# The free-energy error of ring-polymer contraction

## 1. Premises and conventions

A particle of mass $m$ moves along one coordinate $q$ at temperature $T$, with $\beta=1/(k_BT)$. Its Hamiltonian is

$$H=\frac{p^2}{2m}+V(q),\qquad V=V_{\rm stiff}+V_{\rm soft},$$

$$V_{\rm stiff}=\tfrac12 mW^2q^2,\qquad V_{\rm soft}=\tfrac12 mw^2q^2 ,$$

with angular frequencies $w>0$ and $W\ge0$. The stiff term will be evaluated on a ring of $P=2N+1$ beads. The soft term will be evaluated on a contracted ring of $P'=2n+1$ beads, with $0\le n\le N$. The labels "stiff" and "soft" name these two treatments, and the derivation needs no inequality between $W$ and $w$.

Three dimensionless frequencies are used throughout:

$$x=\beta\hbar w,\qquad y=\beta\hbar W,\qquad r=\sqrt{x^2+y^2}.$$

The contraction error is defined as

$$\Delta F_P=F_{\rm contracted}-F_{\rm full},$$

where both free energies belong to the same $P$. Its limit for $P\to\infty$ at fixed $P'$ is written $\Delta F$. At each prompt marked **Predict**, write down your answer before reading on.

## 2. From the trace to a ring of beads

The partition function is $Z=\mathrm{Tr}\,e^{-\beta H}$. For a confining harmonic potential the Trotter product formula gives $Z=\lim_{P\to\infty}Z_P$, with

$$Z_P=\mathrm{Tr}\left[e^{-\beta p^2/(2mP)}\,e^{-\beta V/P}\right]^P .$$

Insert a complete set of position states between successive pairs of factors. The potential factor is diagonal in position. The kinetic factor is a Gaussian integral over momentum:

$$\langle q|e^{-\beta p^2/(2mP)}|q'\rangle=\int\frac{dp}{2\pi\hbar}\,e^{ip(q-q')/\hbar-\beta p^2/(2mP)}=\sqrt{\frac{mP}{2\pi\beta\hbar^2}}\;e^{-mP(q-q')^2/(2\beta\hbar^2)} .$$

> **Predict.** Multiply $P$ such kernels and take the trace. Which classical system has the resulting weight?

Each kernel joins two successive positions by a harmonic spring, and the trace joins the last position to the first. The system is a closed ring of beads $q_0,\dots,q_{P-1}$, with $q_P=q_0$:

$$Z_P=\left(\frac{mP}{2\pi\beta\hbar^2}\right)^{P/2}\int d^Pq\;e^{-S},\tag{1}$$

$$S=\frac{\beta}{P}\sum_{j=0}^{P-1}\left[\tfrac12 m\Lambda^2(q_{j+1}-q_j)^2+V(q_j)\right],\qquad \Lambda=\frac{P}{\beta\hbar}.\tag{2}$$

Equations (1) and (2) are the ring-polymer isomorphism. The full free energy is $F_{\rm full}=-\beta^{-1}\ln Z_P$.

## 3. Normal modes of the ring

> **Predict.** The action $S$ is unchanged when every bead label is shifted by one. Which coordinates make it diagonal?

The eigenvectors of the shift are discrete Fourier waves, so write

$$q_j=\sum_{k=-N}^{N}Q_k\,e^{2\pi ikj/P},\qquad Q_{-k}=Q_k^* .\tag{3}$$

For a positive integer $M$ and an integer $\ell$, the geometric series gives

$$\frac1M\sum_{j=0}^{M-1}e^{2\pi i\ell j/M}=\begin{cases}1,&\ell\text{ a multiple of }M,\\0,&\text{otherwise.}\end{cases}\tag{4}$$

With $M=P$, this shows that $Q_0$ is the mean bead position, called the centroid. In the square of (3), the difference of two indices is at most $2N<P$ in magnitude. Equation (4) therefore removes every term with unequal indices:

$$\frac1P\sum_j q_j^2=\sum_{k=-N}^{N}|Q_k|^2 .$$

The difference $q_{j+1}-q_j$ has the Fourier coefficients $Q_k(e^{2\pi ik/P}-1)$, and $|e^{2\pi ik/P}-1|^2=4\sin^2(\pi k/P)$. The action becomes

$$S=\frac{\beta m}{2}\sum_{k=-N}^{N}\Omega_k^2\,|Q_k|^2,\qquad \Omega_k^2=\omega_k^2+W^2+w^2,\tag{5}$$

where the frequencies of the free ring are

$$\omega_k=\frac{2P}{\beta\hbar}\sin\frac{\pi|k|}{P}.\tag{6}$$

To integrate, put $Q_k=(\xi_k+i\eta_k)/\sqrt2$ for $k>0$. The pair $\pm k$ then contributes $\xi_k^2+\eta_k^2$ to $\sum|Q_k|^2$, so it stands for two real modes of the same frequency. The map from the $P$ real variables $(Q_0,\xi_k,\eta_k)$ to the beads is $\sqrt P$ times an orthogonal map, and its Jacobian is $P^{P/2}$.

Each real mode thus brings one share of the prefactor in (1), one share of the Jacobian and one Gaussian integral:

$$\sqrt{\frac{mP}{2\pi\beta\hbar^2}}\;\sqrt P\;\sqrt{\frac{2\pi}{\beta m\Omega_k^2}}=\frac{P}{\beta\hbar\Omega_k}.$$

The mass cancels. Multiplying the $P$ factors and taking the logarithm gives

$$\beta F=\frac12\sum_{k=-N}^{N}\ln\frac{(\beta\hbar\Omega_k)^2}{P^2}.\tag{7}$$

This step holds for any action of the diagonal form (5) with positive $\Omega_k^2=\Omega_{-k}^2$.

## 4. Contracting the ring

Contraction keeps the $P'$ lowest modes, those with $|k|\le n$, and builds from them a ring of $P'$ beads:

$$q'_l=\sum_{k=-n}^{n}Q_k\,e^{2\pi ikl/P'},\qquad l=0,\dots,P'-1 .$$

The new beads are linear functions of the old ones, so the integral (1) still runs over $P$ variables. The springs and the stiff term stay on the full ring.

> **Predict.** The soft term is now summed over $P'$ beads instead of $P$. What weight must each contracted bead carry?

Require that a ring collapsed to one point keep its action. For such a ring $q_j=q'_l=Q_0$, which fixes the replacement

$$\frac{\beta}{P}\sum_{j=0}^{P-1}V_{\rm soft}(q_j)\;\longrightarrow\;\frac{\beta}{P'}\sum_{l=0}^{P'-1}V_{\rm soft}(q'_l).$$

A contracted bead weighs $P/P'$ times as much as an original one. For $P'=1$ the soft term becomes $\beta V_{\rm soft}(Q_0)$, which is centroid contraction. For $P'=P$ nothing changes.

Now apply (4) with $M=P'$. Two retained indices differ by at most $2n<P'$, so unequal indices again drop out:

$$\frac{\beta}{P'}\sum_l V_{\rm soft}(q'_l)=\frac{\beta m w^2}{2}\sum_{k=-n}^{n}|Q_k|^2 .$$

The contracted action therefore has the form (5), with the frequencies

$$\tilde\Omega_k^2=\begin{cases}\omega_k^2+W^2+w^2,&|k|\le n,\\ \omega_k^2+W^2,&|k|>n.\end{cases}\tag{8}$$

The low modes feel the soft term in full, and the high modes lose it. All $\tilde\Omega_k^2$ are positive, because $w>0$ and $\omega_k>0$ for $k\ne0$.

## 5. The error at finite $P$

> **Predict.** Is the contracted free energy above or below the full one? Decide from the action, before taking any logarithm.

Contraction removes the non-negative quantity $\tfrac12\beta mw^2\sum_{|k|>n}|Q_k|^2$ from $S$. The weight $e^{-S}$ cannot decrease, so the free energy cannot increase.

For the size of the change, evaluate (7) once with (8) and once with (5), and subtract. The modes with $|k|\le n$ cancel, leaving

$$\beta\,\Delta F_P=\frac12\sum_{n<|k|\le N}\ln\frac{\omega_k^2+W^2}{\omega_k^2+W^2+w^2}.$$

The terms $k$ and $-k$ are equal, and combining them removes the factor $\tfrac12$:

$$\beta\,\Delta F_P=-\sum_{k=n+1}^{N}\ln\left(1+\frac{w^2}{\omega_k^2+W^2}\right).\tag{9}$$

Three consequences follow term by term. The error is negative whenever $P'<P$. Its magnitude falls each time $P'$ is raised by two, since one positive logarithm leaves the sum. The stiff term adds $W^2$ to $\omega_k^2$ in each denominator, so increasing $W$ reduces the magnitude of the error.

## 6. The limit of many beads

> **Predict.** What does $\omega_k$ tend to when $P\to\infty$ at fixed $k$? Is that enough to take the limit of a sum whose length grows with $P$?

By (6), $\omega_k$ tends to the Matsubara frequency $2\pi k/(\beta\hbar)$. That alone is not enough; together with a summable bound that does not depend on $P$, it justifies taking the limit inside the sum.

For $1\le k\le N$ the angle $\theta=\pi k/P$ lies between $0$ and $\pi/2$, where $\sin\theta\ge2\theta/\pi$. Hence $\beta\hbar\omega_k\ge4k$. Since $\ln(1+u)\le u$, the $k$th logarithm in (9) is at most $x^2/(16k^2)$, and these bounds have a finite sum. The dominated convergence theorem for series then gives the main result:

$$\boxed{\;\beta\,\Delta F=-\sum_{k=n+1}^{\infty}\ln\left(1+\frac{x^2}{(2\pi k)^2+y^2}\right)\;}\tag{10}$$

Without a stiff term, it reads

$$\beta\,\Delta F=-\sum_{k>n}\ln\left[1+\left(\frac{\beta\hbar w}{2\pi k}\right)^2\right].$$

The infinite sum can be reduced to a finite one. Euler's product for the hyperbolic sine states that

$$g(z)\equiv\ln\frac{\sinh(z/2)}{z/2}=\sum_{k=1}^\infty\ln\left(1+\frac{z^2}{(2\pi k)^2}\right),\qquad g(0)=0 .$$

Each argument in (10) is a ratio of two such factors:

$$1+\frac{x^2}{(2\pi k)^2+y^2}=\frac{1+r^2/(2\pi k)^2}{1+y^2/(2\pi k)^2}.$$

The sum over all $k\ge1$ is therefore $g(r)-g(y)$. Taking out the first $n$ terms gives

$$\beta\,\Delta F=-g(r)+g(y)+\sum_{k=1}^{n}\ln\left(1+\frac{x^2}{(2\pi k)^2+y^2}\right).\tag{11}$$

## 7. Centroid contraction

> **Predict.** Set $W=0$ and $P'=1$, so that the whole potential acts on the centroid. Which familiar free energy does the contracted ring have?

Equation (11) gives $\beta\Delta F=-g(x)$. The quantum oscillator has $\beta F=\ln[2\sinh(x/2)]$, so the contracted ring has

$$\beta F_{\rm contracted}=\ln[2\sinh(x/2)]-g(x)=\ln x .$$

This is the free energy of the classical oscillator. In this case the error is minus the entire quantum correction.

For its size at small $x$, apply $u-u^2/2\le\ln(1+u)\le u$ to each term of $g(x)$, with $u=x^2/(2\pi k)^2$. The sums $\sum k^{-2}=\pi^2/6$ and $\sum k^{-4}=\pi^4/90$ give

$$\frac{x^2}{24}-\frac{x^4}{2880}\le-\beta\,\Delta F\le\frac{x^2}{24}.\tag{12}$$

Thus

$$\beta\,\Delta F\simeq-\frac{(\beta\hbar w)^2}{24}\qquad(P'=1,\;W=0,\;x^2\ll120),$$

and the difference is at most a fraction $x^2/120$ of this estimate.

With a stiff term, expand $g(r)$ in $x^2$ at fixed $y>0$. Use $r=y+x^2/(2y)+O(x^4)$ and $g'(y)=\tfrac12\coth(y/2)-1/y$:

$$\beta\,\Delta F=-\frac{x^2}{2y^2}\left(\frac y2\coth\frac y2-1\right)+O(x^4).\tag{13}$$

The coefficient of $-x^2$ tends to $1/24$ as $y\to0$ and behaves as $1/(4y)$ for $y\gg1$.

## 8. Larger contracted rings

> **Predict.** The terms of (10) fall as $k^{-2}$. With which power of $P'$ does the error vanish, and does $W$ enter the leading coefficient?

Call the $k$th logarithm in (10) $t_k$. The inequalities $u/(1+u)\le\ln(1+u)\le u$ enclose it, and lowering the denominator of the upper bound keeps that bound valid:

$$\frac{x^2}{4\pi^2k^2+r^2}\le t_k\le\frac{x^2}{4\pi^2k^2-\pi^2}=\frac{x^2}{4\pi^2}\left(\frac1{k-\frac12}-\frac1{k+\frac12}\right).$$

The upper bounds telescope. Since $n+\tfrac12=P'/2$,

$$\sum_{k>n}t_k\le\frac{x^2}{4\pi^2}\,\frac{1}{n+\frac12}=\frac{x^2}{2\pi^2P'} .$$

The gap between the two bounds on $t_k$ is

$$\frac{x^2(\pi^2+r^2)}{(4\pi^2k^2-\pi^2)(4\pi^2k^2+r^2)}\le\frac{x^2(\pi^2+r^2)}{16\pi^4\,(k^2-\frac14)^2}.$$

To sum the gaps, compare each with an integral:

$$\frac1{(k^2-\frac14)^2}\le\frac{k^2+\frac1{12}}{(k^2-\frac14)^3}=\int_{k-1/2}^{k+1/2}\frac{dv}{v^4}.$$

For $k>n$ these intervals join into the range from $P'/2$ to infinity, over which the integral is $8/(3P'^3)$. The gaps therefore add up to at most $x^2(\pi^2+r^2)/(6\pi^4P'^3)$, and

$$\frac{x^2}{2\pi^2P'}\left[1-\frac{\pi^2+x^2+y^2}{3\pi^2P'^2}\right]\le-\beta\,\Delta F\le\frac{x^2}{2\pi^2P'}.\tag{14}$$

The bracket tends to one as $P'$ grows, which proves

$$\boxed{\;\beta\,\Delta F\simeq-\frac{(\beta\hbar w)^2}{2\pi^2P'}\;}\qquad\text{for }P'^2\gg1+\frac{x^2+y^2}{\pi^2}.\tag{15}$$

The error vanishes as $1/P'$, with a leading coefficient independent of $W$. The stiff term enters the condition on $P'$: the lowest discarded Matsubara frequency must be large compared with $W$ as well as $w$.

The upper bound in (14) holds for every odd $P'$. To keep $|\Delta F|$ within a tolerance $\delta\,k_BT$, it is therefore sufficient to choose

$$P'\ge\frac{x^2}{2\pi^2\delta}.\tag{16}$$

At fixed $w$ and $\delta$, this threshold grows as $T^{-2}$ on cooling.

Equations (10) to (16) rest on two harmonic terms, odd bead numbers and the limit $P\to\infty$ at fixed $P'$. They extend, mode by mode, to several coordinates when the mass-weighted force-constant matrices of the two terms commute, the soft one being positive definite and the stiff one positive semidefinite. The matrices then share an orthonormal eigenbasis in which every mode has $w^2>0$ and $W^2\ge0$, and the ring springs and the contraction act alike on every coordinate. Each vibrational mode thus contributes its own error, and the errors add.

## 9. Illustration: an interlayer mode of graphite at 100 K

Model graphite as a periodic stack of rigid honeycomb sheets, with harmonic springs between neighbouring sheets. The model has two atoms per hexagonal cell of side $a$ in each sheet, and two sheets per period $c$. The atomic mass is $m_C$ = 12.011 amu. The following compiled values are assumed to apply unchanged at 100 K:

- $a$ = 2.461 Å (300 K; Wikipedia)
- $c$ = 6.7076 Å (297 K; Lebedeva 2016)
- $C_{11}$ = 1109 GPa, $C_{12}$ = 139 GPa and $C_{13}$ = 0 GPa (temperature not stated; Savini 2010)
- bulk modulus $B$ = 33.8 GPa (room temperature; Ouyang 2019)

The interlayer spring follows from the elastic constant $C_{33}$, which these values determine if $B$ is taken as the response to a hydrostatic pressure $\Pi$. With $C_{13}=0$, the in-plane and axial strains decouple. Each of the two in-plane strains is $-\Pi/(C_{11}+C_{12})$, and the axial strain is $-\Pi/C_{33}$. Their sum is the volume strain $-\Pi/B$, so

$$\frac1B=\frac{2}{C_{11}+C_{12}}+\frac1{C_{33}} .$$

This gives $C_{33}$ = 35.7 GPa. The area per atom is $A=\sqrt3\,a^2/4$ and the sheet spacing is $d=c/2$. Changing a spacing by $s$ produces the stress $C_{33}s/d$, so the spring constant per atom is $K=C_{33}A/d$ = 2.79 N/m.

Take the mode in which neighbouring sheets move along $c$ with opposite displacements $\pm q$. Every spacing changes by $2q$ in magnitude. Per atom, the potential energy is $\tfrac12K(2q)^2$ and the kinetic energy is $\tfrac12m_C\dot q^2$, so

$$w=2\sqrt{K/m_C}.$$

The number of atoms cancels from the frequency, and the errors below belong to this one collective mode. Its quantum is $\hbar w$ = 15.6 meV. With $k_BT$ = 8.62 meV, this gives $x$ = 1.81.

The interlayer spring is the contracted term. In the first case it acts alone, so $W=0$. In the second, the model coordinate also feels an uncontracted restoring force with an assumed $\hbar W$ = 100 meV, for which $y$ = 11.6. The results of the second case belong to that assumed parameter and are not properties of graphite.

> **Predict.** Which $P'$ keeps the error within $\delta$ = 0.01 in units of $k_BT$? Will the stiff term allow a smaller ring?

Equation (11) gives the errors, and (14) gives the upper bound:

| $P'$ | $-\beta\Delta F$, $W=0$ | $-\beta\Delta F$, assumed $W$ | bound $x^2/(2\pi^2P')$ |
|---|---|---|---|
| 1 | 0.133 | 0.0580 | 0.166 |
| 3 | 0.0531 | 0.0394 | 0.0552 |
| 5 | 0.0326 | 0.0283 | 0.0331 |
| 9 | 0.0183 | 0.0174 | 0.0184 |
| 15 | 0.0110 | 0.0108 | 0.0110 |
| 17 | 0.00973 | 0.00958 | 0.00974 |

For centroid contraction with $W=0$, the error is $\Delta F$ = −1.14 meV. The estimate $x^2/24$ = 0.136 exceeds the tabulated magnitude by 2.59% of the estimate, within the 2.72% allowed by (12). The assumed stiff term reduces the centroid error to a fraction 0.44 of that value. The first-order formula (13) gives $-\beta\Delta F\simeq$ 0.0583 for this case, against the tabulated 0.0580.

For the tolerance, the right side of (16) is 16.6, so $P'$ = 17 is sufficient. The table shows that the next smaller odd ring misses the tolerance in both cases, and by Section 5 so does every ring smaller still. In this model the stiff term more than halves the centroid error, yet both cases need 17 contracted beads to bring the error within 0.01 $k_BT$.

The bead number $P'$ is varied in the figure at fixed $x$ = 1.81, with the error (10) drawn for $W=0$ and for the assumed $\hbar W$ = 100 meV; the curves are continued smoothly between the odd values of $P'$, which alone describe rings. The stiff term lowers $-\beta\Delta F$ markedly only for the smallest rings. As $P'$ grows, both curves approach the $1/P'$ bound of (14) from below, so they cross the tolerance $\delta$ = 0.01 at nearly the same place.

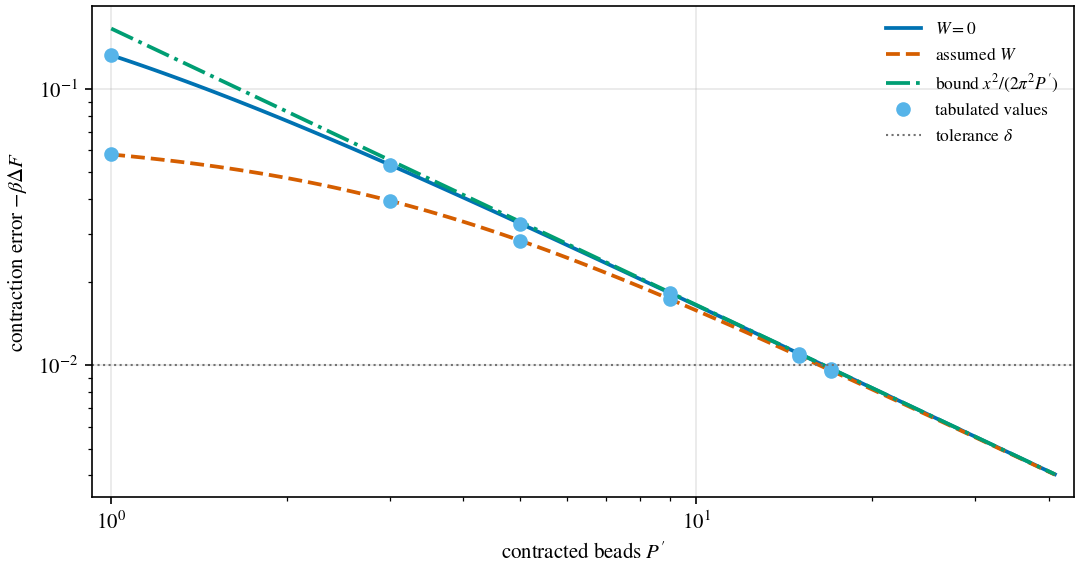

